## Appendix: The 2−/3− level of the gallium vacancy in a one-orbital, one-mode model

### General statement

Charges $q$ are counted in units of the positive elementary charge, and the Fermi level $E_F$ is measured from the valence-band maximum $E_V$. A defect is formed by adding $n_i$ atoms of species $i$ from reservoirs with chemical potentials $\mu_i$, where removal counts as negative. Its formation energy in charge state $q$ is

$$E^f(q;E_F)=E_q-\sum_i n_i\mu_i+qE_F .$$

Here $E_q=E_{\rm tot}(q)-E_{\rm bulk}+qE_V$ is the energy of the isolated, relaxed defect relative to the perfect crystal, with the exchanged electrons referred to $E_V$. The premises are that $E_q$ does not depend on $E_F$ and that both charge states contain the same atoms.

The thermodynamic transition level $\varepsilon(q/q')$, with $q\neq q'$, is the Fermi level at which the two formation energies are equal:

$$E^f(q;0)+q\,\varepsilon=E^f(q';0)+q'\varepsilon .$$

Solving for $\varepsilon$ gives

$$\varepsilon(q/q')=\frac{E^f(q;0)-E^f(q';0)}{q'-q}=\frac{E_q-E_{q'}}{q'-q}.$$

The sum $\sum_i n_i\mu_i$ is the same in both terms of the numerator and cancels. For $q=-2$ and $q'=-3$ the denominator is $-1$, so that

$$\varepsilon(2-/3-)=E^f(-3;0)-E^f(-2;0).$$

### Model

The gallium vacancy has $n_{\rm Ga}=-1$, so its formation energy contains $+\mu_{\rm Ga}$. Write $\mu_{\rm Ga}=\mu^0_{\rm Ga}+\Delta\mu$, where $\mu^0_{\rm Ga}$ is the energy per atom of gallium metal.

The model keeps two charge states, $q=-2-n$ with $n=0$ or $1$. The number $n$ is the occupation of one spin-orbital, which is coupled linearly to one lattice mode:

$$H_n=A+n\varepsilon_d+\hbar\omega\left(b^\dagger b+\tfrac12\right)-n\sqrt S\,\hbar\omega\,(b+b^\dagger).$$

The constant $A$ includes $\mu^0_{\rm Ga}$, $\varepsilon_d$ is the orbital energy above $E_V$ in the lattice relaxed for 2−, and $S$ is the dimensionless coupling strength. The lowest eigenvalue $W_n$ of $H_n$ represents $E_q+\mu^0_{\rm Ga}$.

The shifted operator $c=b-n\sqrt S$ obeys $[c,c^\dagger]=1$. Since $n^2=n$, completing the square gives

$$H_n=A+n(\varepsilon_d-S\hbar\omega)+\hbar\omega\left(c^\dagger c+\tfrac12\right).$$

The ground state has $c^\dagger c=0$, hence

$$W_n=A+\tfrac12\hbar\omega+n(\varepsilon_d-S\hbar\omega).$$

The formation energies are therefore

$$E^f(-2;E_F)=W_0+\Delta\mu-2E_F,\qquad E^f(-3;E_F)=W_1+\Delta\mu-3E_F,$$

and they cross at

$$\boxed{\varepsilon(2-/3-)=W_1-W_0=\varepsilon_d-S\hbar\omega .}$$

Their difference is $E^f(-3;E_F)-E^f(-2;E_F)=\varepsilon(2-/3-)-E_F$. Of the two states, 2− has the lower formation energy below the level and 3− has it above.

Both charge states have the same oscillator spacing $\hbar\omega$. Replacing $W_0$ and $W_1$ by vibrational free energies at a common temperature adds the same amount to each and leaves the crossing unchanged.

### Numbers

The assumed parameters are $A$ = 9.0 eV, $\varepsilon_d$ = 2.9 eV, $\hbar\omega$ = 40 meV and $S$ = 10. They give $\varepsilon(2-/3-)$ = 2.50 eV.

The table compares equilibrium with gallium metal, $\Delta\mu=0$, with an assumed gallium-poorer reservoir at $\Delta\mu$ = −1.0 eV. All entries are in eV.

| $\Delta\mu$ | $E^f(-2;0)$ | $E^f(-3;0)$ | $\varepsilon(2-/3-)$ | $E^f$ at the crossing |
|---:|---:|---:|---:|---:|
| 0 | 9.02 | 11.52 | 2.50 | 4.02 |
| −1.0 | 8.02 | 10.52 | 2.50 | 3.02 |

The reservoir shifts both lines and the height of their crossing by $\Delta\mu$. The Fermi level of the crossing stays in place, as the general statement requires.

The compiled band gap of wurtzite GaN is 3.44 eV at 300 K (Wing 2021). With the assumed parameters referred to the valence-band maximum at this temperature, the model level lies inside the gap, 0.94 eV below the conduction-band minimum.

The Fermi level $E_F$ runs across this gap in the plot of the formation energies of 2− and 3−, drawn for gallium metal ($\Delta\mu=0$) and for the gallium-poorer reservoir ($\Delta\mu$ = −1.0 eV), with $A$ = 9.0 eV, $\varepsilon_d$ = 2.9 eV, $\hbar\omega$ = 40 meV and $S$ = 10 held fixed. In each pair the steeper 3− line crosses the 2− line at the marked level, 2.50 eV. The gallium-poorer pair lies lower throughout, but its crossing is at the same Fermi level.

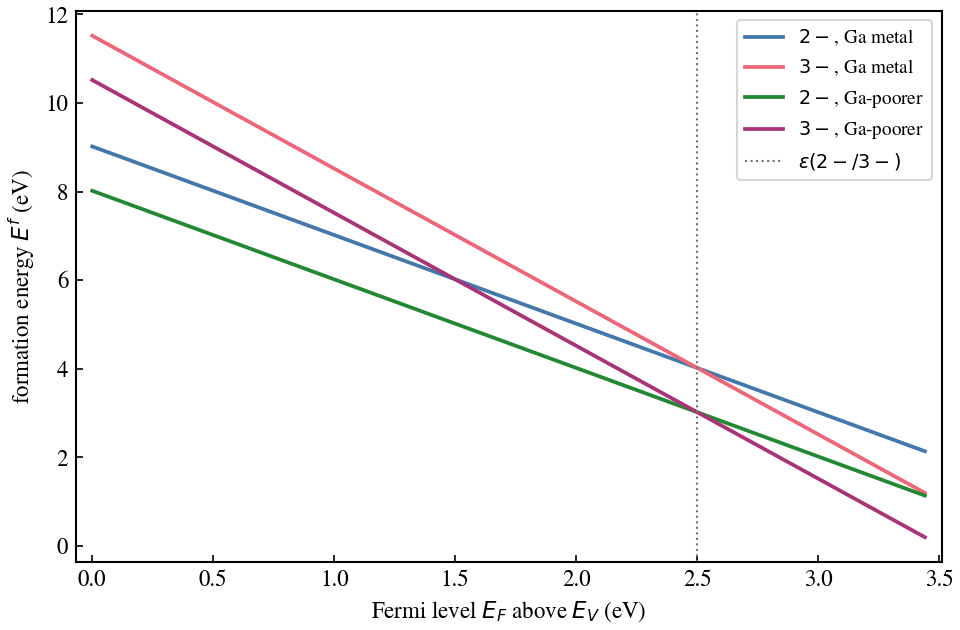

### Relaxed and vertical levels

With the coordinate $x=(b+b^\dagger)/\sqrt2$, the potential energies of the two charge states differ by

$$V_1(x)-V_0(x)=\varepsilon_d-\sqrt{2S}\,\hbar\omega\,x .$$

The minima lie at $x_0=0$ for 2− and at $x_1=\sqrt{2S}$ for 3−. Equating the formation energies with the lattice frozen at $x_0$ gives the vertical level $\varepsilon_d$ = 2.9 eV. Freezing it at $x_1$ gives $\varepsilon_d-2S\hbar\omega$ = 2.10 eV.

The thermodynamic level $\varepsilon_d-S\hbar\omega$ is the mean of these two values. At $S=0$ all three levels coincide. For $S>0$ the general formula gives the thermodynamic level when $E_q$ and $E_{q'}$ are each taken at their own relaxed geometry.